Dear colleague,

The square-root law for interstitials entering your C-rich SiGe layer assumes rapid capture. I would like to show where that assumption enters, and what replaces it when the capture rate is finite.

**The law and its hidden boundary condition**

Let $x$ be the depth below the entry face of a semi-infinite layer. The mobile interstitials have concentration $C$ and diffusivity $D$, and $C=C_s$ is held at $x=0$. Immobile traps of initial density $C_t\gg C_s$ each take one interstitial irreversibly. At $t=0$ all traps are empty and the layer holds no mobile interstitials.

With rapid capture, a sharp front at $x_f$ separates full traps from empty ones. No capture occurs behind it, and since $C_t\gg C_s$ the mobile profile there is quasi-steady, hence linear. An interstitial that reaches an empty trap is captured at once, so $C(x_f)=0$. The arriving flux fills fresh traps:

$$\frac{D C_s}{x_f}=C_t\frac{dx_f}{dt},\qquad x_f=\sqrt{\frac{2DC_st}{C_t}} .$$

The assumption sits in $C(x_f)=0$. At a finite capture rate, mobile interstitials pass some empty traps before they are caught, and the front acquires a width.

**Finite capture rate**

Let $n$ be the density of empty traps and $k$ the capture coefficient:

$$\frac{\partial n}{\partial t}=-kCn,\qquad \frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-kCn .$$

Define the accumulated exposure $\theta(x,t)=k\int_0^t C\,dt'$. The first equation gives $n=C_te^{-\theta}$. Integrating the second over time gives

$$\frac{D}{k}\frac{\partial^2\theta}{\partial x^2}=C_t\left(1-e^{-\theta}\right)+C .$$

The last term is the mobile stock. I keep the premise $C_t\gg C_s$ and take the limit $C_s/C_t\to0$ at fixed $kC_st$, which removes this term. What remains is

$$\ell^2\frac{\partial^2\theta}{\partial x^2}=1-e^{-\theta},\qquad \ell=\sqrt{\frac{D}{kC_t}},\qquad \theta(0,t)=\theta_0=kC_st .$$

Multiply by $\partial\theta/\partial x$ and integrate from great depth, where $\theta$ and its slope vanish:

$$\ell\frac{\partial\theta}{\partial x}=-G(\theta),\qquad G(\theta)=\sqrt{2\left(\theta-1+e^{-\theta}\right)} .$$

A diffuse front needs a defined position. I use the captured amount per area divided by $C_t$, and call this depth $X$. For a sharp front it equals $x_f$. Here

$$X=\int_0^\infty\left(1-e^{-\theta}\right)dx=-\ell^2\left.\frac{\partial\theta}{\partial x}\right|_{x=0}=\ell\,G(\theta_0).$$

Because $2\ell^2\theta_0=2DC_st/C_t=x_f^2$, where $x_f$ now denotes the rapid-capture value,

$$X^2=x_f^2-2\ell^2\left(1-e^{-kC_st}\right).$$

For $kC_st\gg1$ the exponential drops out, and expansion in $\ell/x_f$ gives the first correction:

$$X\simeq x_f-\frac{\ell^2}{x_f},\qquad \frac{x_f-X}{x_f}\simeq\frac{\ell^2}{x_f^2}=\frac{1}{2kC_st}.$$

In the opposite limit, $kC_st\ll1$, the result becomes $X\simeq\ell kC_st$. The captured amount then starts linearly in time, because nearly all traps are still empty and the mobile profile is $C_se^{-x/\ell}$.

**If you locate the front by half-filling**

The plane where half the traps are full has $\theta=\ln2$. Integrating the slope equation from the entry face gives, for $\theta_0>\ln2$,

$$x_{1/2}=\ell\int_{\ln2}^{\theta_0}\frac{du}{G(u)} .$$

Since $GG'=1-e^{-u}$, we have $1/G=G'+e^{-u}/G$. For $kC_st\gg1$ this yields

$$x_{1/2}\simeq X-b\ell,\qquad b=G(\ln2)-\int_{\ln2}^{\infty}\frac{e^{-u}}{G(u)}\,du .$$

The number is $b=$ 0.161. The half-filled plane therefore has a correction of first order in $\ell$, whereas the captured amount has none until second order. The two markers should not be mixed in one fit.

The solution also shows how the old boundary condition fails. Differentiating the relation between $x$ and $\theta$ at fixed $x$ gives $C/C_s=G(\theta)/G(\theta_0)$, which is not zero at the half-filled plane.

**Size in a model of your layer**

I use a model C-rich SiGe layer, with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Trap density $C_t$ | 10²⁰ cm$^{-3}$ |
| Interstitial concentration at entry $C_s$ | 10¹⁵ cm$^{-3}$ |
| Interstitial diffusivity $D$ | 10⁻⁹ cm$^2$ s$^{-1}$ |
| Effective capture radius $a_c$ | 0.05 nm |

The radius is defined by $k=4\pi a_cD$. The diffusivity then cancels from the front width, $\ell=1/\sqrt{4\pi a_cC_t}$, which equals 3.99 nm. The premise ratio $C_s/C_t$ is 1.00 × 10⁻⁵.

For an anneal of 100 s, $kC_st$ is 6.28, and the depths are:

| Quantity | Depth (nm) |
|---|---|
| Rapid-capture front $x_f$ | 14.1 |
| $X$ with the first correction | 13.0 |
| $X$ from the full formula | 13.0 |
| Half-filled plane $x_{1/2}$ | 12.3 |

The first correction to $X$ is 1.13 nm, or 7.96 % of $x_f$. The half-filled plane lies 1.82 nm short of $x_f$, and the mobile concentration there is 19.1 % of $C_s$. These values belong to the model with its assumed parameters.

**What this means for your fit**

Suppose you measure the captured amount at this one anneal time and insert $X$ into the rapid-capture law. The value of $DC_s/C_t$ you extract is then $X^2/x_f^2=$ 0.841 times the true one.

A series of times removes this bias. For $kC_st\gg1$,

$$X^2\simeq\frac{2DC_s}{C_t}\left(t-\frac{1}{kC_s}\right).$$

A plot of $X^2$ against $t$ is then a straight line with the same slope as in the rapid-capture law, but it starts late by $1/(kC_s)$, here 15.9 s. The slope gives $DC_s/C_t$, and the extrapolated intercept at $t=0$ is $-2\ell^2$, which gives the front width.

The plot below shows the full $X^2$ against anneal time, together with the rapid-capture law and the late-starting line, for the model layer with its assumed parameters held fixed. The full curve starts flat from zero and then bends onto the late-starting line, which runs parallel to the rapid-capture law. Extended back to $t=0$, that line reaches −31.8 nm$^2$, while the true $X^2$ never becomes negative.

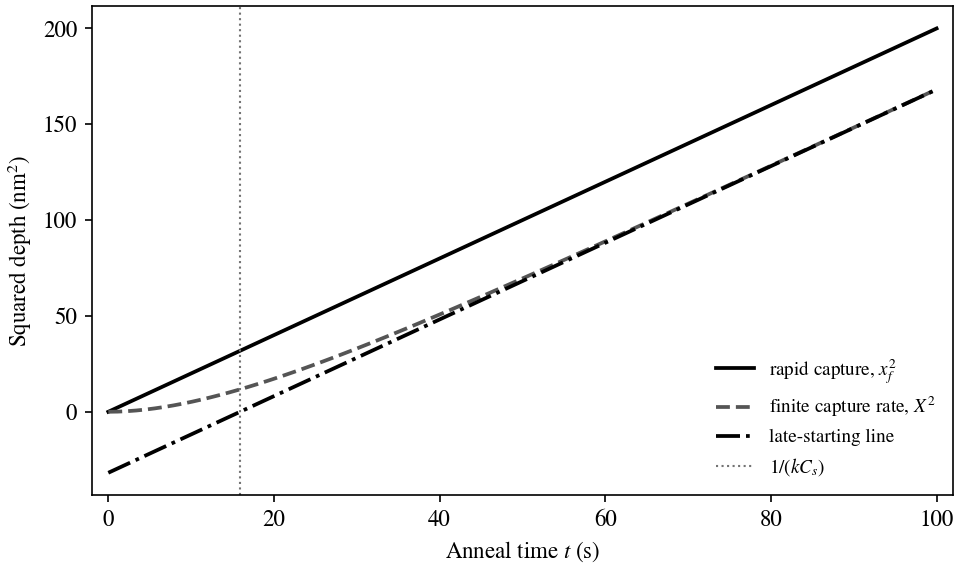

To bring the first correction to $X$ down to one per cent, you need $x_f=10\,\ell$. In this model that is a depth of 39.9 nm, reached after 796 s. For shorter anneals, fit the full expression for $X^2$, with $\ell^2$ and $kC_s$ as parameters; the slope follows from them as $2\ell^2kC_s$.